# Clearing a dead-end gap at a finite surface rate

Dear colleague,

Your question is how long fluorine atoms need to clear polysilicon from the slot between a quartz liner and the furnace tube. The answer comes from a competition between diffusion along the slot and reaction on its faces. I have split it into six problems, each solved on the spot.

**Premises and symbols.** The slot is a plane gap of width $g$. Depth $x$ is counted from the mouth at $x=0$. Both faces carry a film of initial thickness $h$, with $2h\ll g$, so that $g$ stays constant. The film holds $N$ atoms per volume, and each removed atom takes $\nu$ fluorine atoms with it. The F density $c$ is held at $c_0$ at the mouth. The gas is stagnant, and F moves by Fick diffusion with constant diffusivity $D$. A film surface consumes $kc$ fluorine atoms per area and time, which defines $k$ as a velocity. Clean wall consumes none, and no F is lost in the gas. The local film thickness is $\eta(x,t)$, so on each covered face

$$\nu N\,\frac{\partial \eta}{\partial t}=-kc .$$

The gas is quasi-steady: its density profile follows the film without delay. Problem 4 turns this premise into a condition on the inputs.

## Problem 1. How far does fluorine reach into a coated gap?

Both faces are still covered. Reduce the two-dimensional diffusion problem to one dimension, find the penetration length, and state what the reduction requires.

**Solution.** Let $y$ run across the gap from $-g/2$ to $g/2$. The steady density obeys $\partial_x^2c+\partial_y^2c=0$, and the faces impose $-D\,\partial_yc=kc$ at $y=g/2$ and the mirror condition at $y=-g/2$. Integration over $y$ gives

$$Dg\,\frac{d^2\bar c}{dx^2}=2k\,c_{\rm wall},$$

where $\bar c$ is the average across the gap. If the density is nearly uniform across the gap, $c_{\rm wall}$ may be replaced by $\bar c$, and we write $c$ for both:

$$\frac{d^2c}{dx^2}=\frac{c}{\lambda^2},\qquad \lambda=\sqrt{\frac{Dg}{2k}} .$$

To see when this holds, take the two-dimensional solution $c\propto\cos(qy)\,e^{-qx}$. The wall condition becomes

$$q\tan\frac{qg}{2}=\frac{k}{D}.$$

Set $\theta=qg/2$ and $b=kg/(2D)$, so that $\theta\tan\theta=b$. For small $b$, the expansion $\theta^2+\theta^4/3+\dots=b$ gives $\theta^2=b-b^2/3+\dots$. Two consequences follow:

$$\frac{c_{\rm wall}}{c_{\rm middle}}=\cos\theta=1-\frac{kg}{4D}+\dots,\qquad \frac1q=\lambda\left(1+\frac{kg}{12D}+\dots\right).$$

The one-dimensional equation therefore requires $g\ll D/k$. I use it from here on.

## Problem 2. When does the mouth come clean?

Take a gap much longer than $\lambda$. Find the film profile up to the moment when the first bare wall appears.

**Solution.** The solution of Problem 1 that equals $c_0$ at the mouth and decays inward is $c=c_0e^{-x/\lambda}$. It does not change while film covers every depth. Integrating the film equation in time gives

$$\eta=h\left(1-\frac{t}{t_0}\,e^{-x/\lambda}\right),\qquad t_0=\frac{\nu Nh}{kc_0}.$$

The film reaches zero first at $x=0$, at time $t_0$. At that moment the profile is $\eta=h(1-e^{-x/\lambda})$. The mouth is bare, and within a few $\lambda$ behind it the film has been thinned in advance.

## Problem 3. How does the clean front move inward?

For $t>t_0$ the wall is bare from the mouth down to a depth $s(t)$. Find $s(t)$ in the long gap.

**Solution.** On the bare stretch nothing consumes F, so $c$ is linear in $x$. Beyond the front $c=c_s\,e^{-(x-s)/\lambda}$, where $c_s$ is the density at the front. The flux is continuous there:

$$D\,\frac{c_0-c_s}{s}=D\,\frac{c_s}{\lambda}\quad\Longrightarrow\quad c_s=\frac{c_0}{1+s/\lambda}.$$

The bare stretch acts as a diffusion resistance in series with the reacting zone.

For the film beyond the front, try the profile of Problem 2 carried along with the front:

$$\eta=h\left(1-e^{-(x-s)/\lambda}\right),\qquad x>s .$$

It has the right form at $t_0$, when $s=0$. Its time derivative is $-(h/\lambda)\,\dot s\,e^{-(x-s)/\lambda}$, while the film equation demands $-(kc_s/\nu N)\,e^{-(x-s)/\lambda}$. The exponentials agree at every depth, so the trial profile is a solution if

$$\dot s=\frac{\lambda kc_s}{\nu Nh}=\frac{\lambda}{t_0}\,\frac{1}{1+s/\lambda}.$$

Separate the variables and integrate from $s=0$ at $t=t_0$:

$$\boxed{\,t=\frac{\nu Nh}{kc_0}\left[1+\frac{s}{\lambda}+\frac{s^2}{2\lambda^2}\right],\qquad \lambda=\sqrt{\frac{Dg}{2k}}\,}$$

This is the clearing law of the long gap. The 1 is the wait for the mouth to clear. The linear term is the front's travel at its initial speed $\lambda/t_0$, and the quadratic term is the delay from diffusion through the bare stretch. Completing the square gives the depth reached at a chosen time $t\ge t_0$:

$$s=\lambda\left(\sqrt{\frac{2t}{t_0}-1}-1\right).$$

## Problem 4. What does the closed end change?

The gap now ends at $x=L$ in an inert wall. Find the clearing time at every depth, including $L$, and the condition for a quasi-steady gas.

**Solution.** The moving front can be avoided by working with the exposure

$$E(x,t)=\int_0^t c(x,t')\,dt' .$$

At every depth, bare or covered, the F arriving by diffusion equals the F spent on film: $Dg\,\partial_x^2c=-2\nu N\,\partial_t\eta$. Integrating over time gives

$$Dg\,\frac{\partial^2E}{\partial x^2}=2\nu N(h-\eta).$$

Where film remains, $\nu N(h-\eta)=kE$. A spot is cleared when its exposure reaches $E_c=\nu Nh/k$. Hence

$$\frac{\partial^2E}{\partial x^2}=\frac{E}{\lambda^2}\ \ (x>s),\qquad \frac{\partial^2E}{\partial x^2}=\frac{E_c}{\lambda^2}\ \ (x<s).$$

No F passes the closed end, so $\partial_xE=0$ at $x=L$, and the covered part has

$$E=E_c\,\frac{\cosh[(L-x)/\lambda]}{\cosh[(L-s)/\lambda]} .$$

Its slope at the front is $-(E_c/\lambda)\,T$ with $T=\tanh[(L-s)/\lambda]$. On the bare part, $E$ is the parabola that continues this value and slope:

$$E=E_c\left[1+\frac{s-x}{\lambda}\,T+\frac{(s-x)^2}{2\lambda^2}\right].$$

At the mouth the exposure is $c_0t$. Setting $x=0$ gives

$$t=t_0\left[1+\frac{s}{\lambda}\tanh\frac{L-s}{\lambda}+\frac{s^2}{2\lambda^2}\right].$$

For $L-s\gg\lambda$ the hyperbolic tangent tends to 1 and the law of Problem 3 returns, now by a second route. At $s=L$ the linear term vanishes, and the whole gap is clean at

$$t_L=t_0\left[1+\frac{L^2}{2\lambda^2}\right]=\frac{\nu Nh}{kc_0}+\frac{\nu NhL^2}{Dgc_0}.$$

The total time is the sum of a reaction time without $D$ and a transport time without $k$. The long-gap law, read at $s=L$, would exceed it by $t_0L/\lambda$. The difference arises because F cannot diffuse past the closed end: it stays and thins the last film in advance.

*The quasi-steady condition.* If the gas can store F, the integrated balance gains a term $gc$ beside $2\nu N(h-\eta)$. Evaluate it on the solution just found. On the bare part its ratio to the kept term is at most

$$\varepsilon=\frac{gc_0}{2\nu Nh}.$$

On the covered part the ratio is $gc/(2kE)$. There $c$ and $E$ have the same dependence on depth, so for $t\ge t_0$ we have $c/E=c_s/E_c\le c_0/E_c$, and the bound is again $\varepsilon$. The condition is $\varepsilon\ll1$: the gap holds far less F as gas than its film consumes.

## Problem 5. What does an endpoint monitor see?

Let $J$ be the number of F atoms that enter the gap per time and per length of mouth. In the quasi-steady state the product carries out $J/\nu$ film atoms, so a product signal from this gap is proportional to $J$. Find its course and its end.

**Solution.** With the closed end, flux continuity at the front reads $(c_0-c_s)/s=c_sT/\lambda$, so $c_s=c_0/(1+sT/\lambda)$. The inflow is

$$J=J_0\,\frac{T}{1+sT/\lambda},\qquad J_0=\frac{Dgc_0}{\lambda}.$$

Up to $t_0$ the signal is a plateau, $J=J_0\tanh(L/\lambda)$. While $L-s\gg\lambda$, we may set $T=1$ and insert $s(t)$ from Problem 3:

$$J=\frac{J_0}{\sqrt{2t/t_0-1}} .$$

This is a slow tail. For the end, put $\delta=(L-s)/\lambda$ and expand the time law for small $\delta$. The terms linear in $\delta$ cancel, leaving $t_L-t=t_0\delta^2/2+\dots$, while $J=J_0\delta+\dots$. As $t\to t_L$, therefore,

$$J\to J_0\sqrt{\frac{2(t_L-t)}{t_0}} .$$

The signal meets zero with a vertical slope. The endpoint is this final drop, and a low level on the tail before it does not mark a clean gap.

The amount still on the walls follows from $\eta=h(1-E/E_c)$. Integrating from $s$ to $L$ and dividing by $hL$ gives the fraction of the original film that is left:

$$f=\frac{\lambda}{L}\,(\delta-\tanh\delta).$$

As a check on the whole chain, the time integral of $J$ from 0 to $t_L$ is $J_0t_0L/\lambda=2\nu NhL$. That is exactly the F needed for both films.

## Problem 6. Polysilicon between the quartz liner and the furnace tube

The slot has width $g=$ 1 mm, small against the tube radius, so the plane model applies. It is open at one end and closed at depth $L=$ 40 mm. Polysilicon of thickness $h=$ 1 µm covers the outer face of the liner and the inner face of the tube. The F density at the mouth is 1.5 × 10¹⁵ cm$^{-3}$. The model removes silicon by $\mathrm{Si}+4\,\mathrm F\to\mathrm{SiF_4}$, so $\nu=4$, and it lets bare quartz consume no F. Three parameters are assumed: a film density $N=$ 5 × 10²² cm$^{-3}$, a diffusivity $D=$ 500 cm$^2$/s and a surface rate $k=$ 200 cm/s. The times below are therefore those of the model.

Find the clearing times, the depth reached after 600 s, and the film left if the clean is stopped when the slot's product signal has fallen to 10 % of its plateau.

**Solution.** First the conditions:

- Uniformity across the gap: $kg/D=$ 0.040.
- Quasi-steady gas: $\varepsilon=$ 3.8 × 10⁻⁶.
- Constant gap width: $2h/g=$ 0.0020.

All three are below one tenth. The two scales of the problem are

$$\lambda=\sqrt{\frac{Dg}{2k}},\qquad t_0=\frac{\nu Nh}{kc_0},$$

with the values $\lambda=$ 3.54 mm and $t_0=$ 66.7 s. The slot is $L/\lambda=$ 11.3 penetration lengths deep. The two laws give these clearing times:

| Depth $s$ | $s$ (mm) | Long-gap law (s) | Closed-end law (s) |
|---|---|---|---|
| $L/4$ | 10 | 521.9 | 521.9 |
| $L/2$ | 20 | 1510 | 1510 |
| $3L/4$ | 30 | 3032 | 3028 |
| $L$ | 40 | 5088 | 4333 |

Down to half depth the two laws agree within one part in ten thousand. At the closed end they differ by $t_0L/\lambda=$ 754 s, and the closed-end value is the one to use.

Depth $s$ runs from the mouth to the closed end in the plot of both clearing times, with $g=$ 1 mm, $h=$ 1 µm, $c_0=$ 1.5 × 10¹⁵ cm$^{-3}$ and the assumed $N$, $D$ and $k$ held fixed. The two curves run together through most of the slot and part visibly only within a few $\lambda$ of the closed end. There the closed-end law levels off toward $t_L$, while the long-gap law keeps steepening.

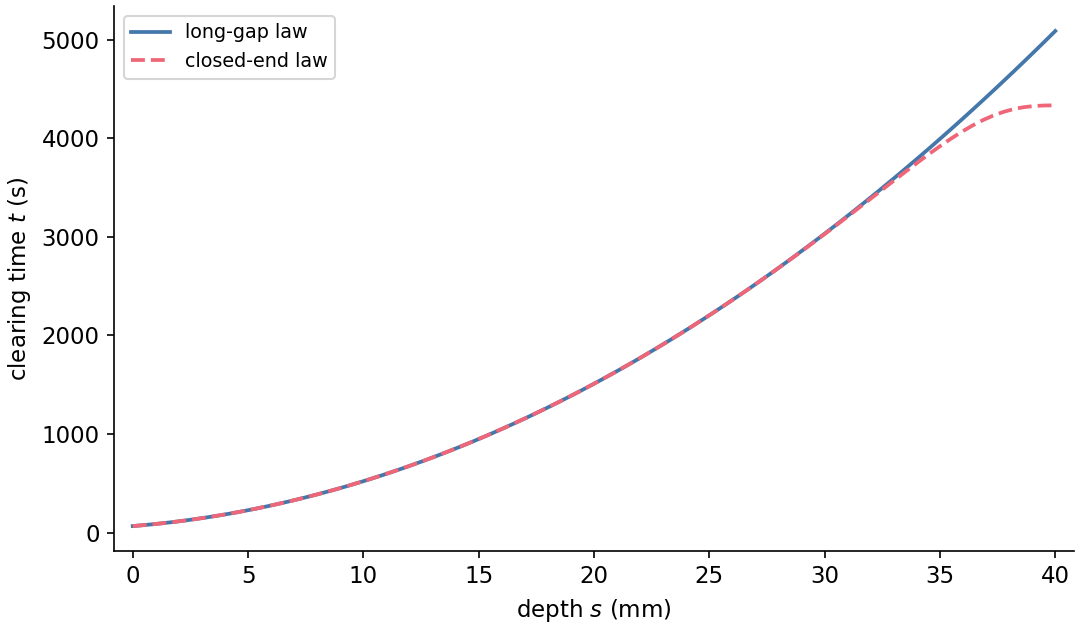

After 600 s the front stands at $s=$ 11.0 mm, from the inverted long-gap law.

The split of $t_L$ tells you which setting to change. Reaction takes 66.7 s of it and transport takes 4270 s. Doubling $k$ alone would shorten the total by 0.77 %. Doubling $c_0$ halves both parts and therefore the total.

For the early stop, solve $J=$ 10 % of $J_0\tanh(L/\lambda)$ for the front position. The signal reaches this level at $t=$ 3340 s, with the front at 31.8 mm. By the formula for $f$, 12 % of the original polysilicon is then still in the slot, all of it near the closed end. The model needs another 990 s to remove it, so in your run let the clean continue through the final drop at $t_L$.